Dear colleague,

You asked whether a screened proton in a metal can hold bound electron levels when its potential is attractive near the proton and repulsive farther out. The trace proof of Bargmann's bound on the number of levels, given below, assumes a potential that is attractive everywhere. Below I show where that assumption enters, what replaces it, and how much changes for a proton in an electron gas of aluminium-like density.

CONVENTIONS

The proton is fixed at the origin, and one electron of mass mₑ moves in the spherical potential V(r). Energies are measured from the bottom of the conduction band, where V = 0. I count orbitals, without the factor of two for spin. Write

2mₑV/ħ² = U − W, with U ≥ 0 and W ≥ 0.

W is the attractive part and U the repulsive part, and at each radius at least one of them is zero. I assume that ∫ r W dr and ∫ r U dr are finite. All radial integrals run from 0 to infinity unless limits are given.

For an s level the radial function u(r) = r ψ(r) vanishes at r = 0. With h = −d²/dr², a level at energy −ħ²κ²/(2mₑ) obeys

(h + U + κ²) u = W u.

WHERE THE SIGN ENTERS

Take first U = 0. Let G = (h + κ²)⁻¹ and φ = √W u. The equation for the level becomes

φ = K φ, with K = √W G √W.

So a level sits at −κ² when K has the eigenvalue 1. As κ grows, each positive eigenvalue of K falls continuously and tends to zero. An eigenvalue that is above 1 at some κ therefore passes through 1 once at a larger κ, and it marks one level below −κ². The number of levels below −κ² equals the number of eigenvalues of K above 1. This is the Birman-Schwinger principle.

The kernel of G is sinh(κr₋) exp(−κr₊)/κ, where r₋ and r₊ are the smaller and the larger of the two radii. As κ → 0 it rises to min(r, s). Since K has no negative eigenvalues, the number of its eigenvalues above 1 cannot exceed their sum, the trace. At κ = 0 this gives Bargmann's bound for s levels:

N₀ ≤ B, B = ∫ r W dr.

The sign of the potential was used twice: √W had to be real, and K had to be free of negative eigenvalues. The first use can be avoided. The operator √G (W − U) √G is self-adjoint for either sign of the potential, and its eigenvalues above 1 still count the levels. The second use cannot be avoided in this argument. Repulsion brings in negative eigenvalues, and these can pull the trace below the count.

So it is not safe to put the signed potential into Bargmann's integral. Suppose W alone gives a negative energy to some trial function that vanishes beyond a radius R. Now add repulsion beyond R. The trial energy stays the same, so by the variational principle at least one level survives. Yet ∫ r (W − U) dr can be made as negative as we please by strengthening U.

The bound built on the sum of squared eigenvalues behaves differently. Squares are positive whatever the sign of the eigenvalue, so the double integral (4π)⁻² ∬ W(x) W(y)/|x−y|² d³x d³y remains a bound with W − U in place of W, provided the trace it represents is finite.

THE FIRST CORRECTION

To keep the trace argument, leave the repulsion on the left side of the equation for the level. The operator to study is then

K_U = √W (h + U + κ²)⁻¹ √W,

which again has no negative eigenvalues. Its eigenvalues above 1 count the levels of the full potential. Adding U ≥ 0 lowers the inverse, so Tr K_U ≤ B. Bargmann's bound therefore holds for a potential of mixed sign if W is taken as its attractive part alone.

The repulsion lowers the trace further. Let T = √U G √U. The identity

G − (h + U + κ²)⁻¹ = G √U (1 + T)⁻¹ √U G

follows by multiplying out. Let D be the resulting drop of the trace at κ = 0, so that Tr K_U = B − D. Replacing (1 + T)⁻¹ by 1 gives the first-order term

B₁ = ∬ W(r) U(s) min(r, s)² dr ds.

The error of this replacement can be bounded as well. T has no negative eigenvalues, and none of them exceeds its trace, which at κ = 0 is

β = ∫ r U dr.

Hence (1 + T)⁻¹ lies between 1/(1 + β) and 1, and

B₁/(1 + β) ≤ D ≤ B₁.

The corrected bound on the number of s levels is

N₀ ≤ B − B₁/(1 + β).

The weight min(r, s)² couples each bit of repulsion to the attraction. The signed integral would subtract β instead, which takes no account of where the attraction sits.

A MODEL OF THE SCREENED PROTON

I take a uniform electron gas with an assumed density n = 1.8 × 10²³ cm⁻³ as the aluminium-like case. Its Fermi wave number is k_F = (3π²n)^(1/3) = 1.75 Å⁻¹. The gas responds linearly to the proton. Its kinetic energy is the Thomas-Fermi term plus the Weizsäcker gradient term λħ²/(8mₑ) ∫ |∇n|²/n d³x, with an assumed coefficient λ = 1. Exchange and correlation are left out of the model.

Let δn be the density that gathers around the proton, and E_F = ħ²k_F²/(2mₑ). Linearising the energy gives

(2E_F/3n)(1 − ξ²∇²) δn = −V, with ξ² = 3λ/(4k_F²).

Together with Poisson's equation this gives, for wave number k,

V(k) = −(e²/ε₀) (1 + ξ²k²)/(ξ²k⁴ + k² + q²), with q² = 4k_F/(πa₀),

where a₀ is the Bohr radius. Now transform back to r. If 2ξq > 1, the poles are complex and

V(r) = −(e²/4πε₀r) f(r), f(r) = exp(−ar) [cos br + c sin br],

with a² + b² = q/ξ, a² − b² = 1/(2ξ²) and c = (a² − b²)/(2ab).

This potential changes sign. Its first zero is at r₀ = (π/2 + arctan c)/b, which is 2.03 Å here. Beyond it lies a repulsive shell of width π/b = 3.07 Å. At r = 5 a₀, inside this shell, the repulsion is 35.2 meV.

Farther out the sign keeps alternating. Because f(r + π/b) = −exp(−πa/b) f(r), the integral of |f| over each shell is smaller than over the one before by the factor exp(−πa/b) = 0.0046.

The condition 2ξq > 1 means λ > πk_F a₀/12, which is 0.242 at this density. For smaller λ the poles give two real decay constants κ₁ < κ₂, and

f = [κ₂² exp(−κ₁r) − κ₁² exp(−κ₂r)]/(κ₂² − κ₁²).

This is positive at every r. The potential is then attractive everywhere and the correction is zero. The numbers below therefore belong to the assumed λ.

THE SIZE OF THE CORRECTION

Since a₀ = 4πε₀ħ²/(mₑe²), we have r(W − U) = 2f/a₀. Integrating the damped oscillation shell by shell and summing the geometric series gives

β = exp(−ar₀)/{a a₀ [1 − exp(−πa/b)]},

B = β + (3a² − b²)/[a a₀ (a² + b²)].

For B₁ the double integral splits into products, because attractive and repulsive shells do not overlap. The largest product pairs the attractive core with the first repulsive shell. There min(r, s) = r, so this part of B₁ is

(4/a₀²) ∫ r f dr × ∫ |f|/s ds,

with r from 0 to r₀ and s from r₀ to r₀ + π/b. I add the corresponding products up to the third shell outside the core. The results are:

Bargmann's integral over the attractive part: B = 2.165
Integral over the repulsive part: β = 0.0303
First-order correction: B₁ = 0.0107
Smallest drop allowed by the bracket: B₁/(1 + β) = 0.0103
Corrected bound: B − B₁/(1 + β) = 2.155

So the repulsion lowers the bound by about 0.48 percent. The signed integral would have lowered it by β, more than twice the first-order correction.

WHAT THIS MEANS FOR THE COUNT

A count is a whole number. Both B and the corrected bound lie between two and three, so this model proton has at most two s orbitals below the band bottom, with or without the correction.

The bracket says more. The trace with the full repulsion cannot fall below B − B₁ = 2.154, which is still above two. Treating the repulsion to higher order would therefore not bring this trace bound down to one orbital. The correction could change the whole number if B exceeded an integer by no more than B₁. Here B exceeds two by 0.165, more than ten times B₁.

The corrected bound stays closer to B than the signed integral B − β does, as the plot against λ shows for the fixed density n = 1.8 × 10²³ cm⁻³. The gap between B and the signed integral widens towards large λ. All three curves rise with λ and cross two below the assumed λ = 1, so at the smallest λ shown the bound permits only one s orbital, even without the correction.

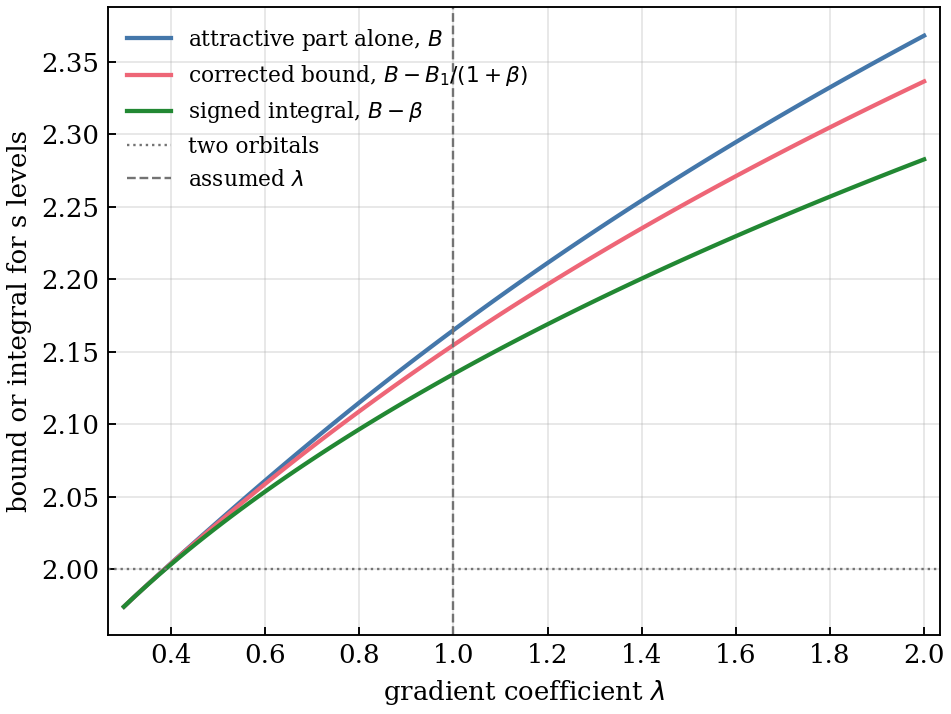

For angular momentum ℓ ≥ 1, the centrifugal term joins h and the diagonal of the kernel at κ = 0 becomes r/(2ℓ + 1). The same argument gives N_ℓ ≤ B/(2ℓ + 1) for each magnetic quantum number. Already for ℓ = 1 this is 0.722, which is below 1, and it falls as ℓ grows. The model proton thus binds no p, d or higher orbitals, and repulsion cannot create one.

For your question, then: split the potential by sign, put the attractive part into Bargmann's integral, and use B₁ to see whether the repulsive part could matter. In this model it lowers the bound slightly and leaves the permitted number of levels unchanged.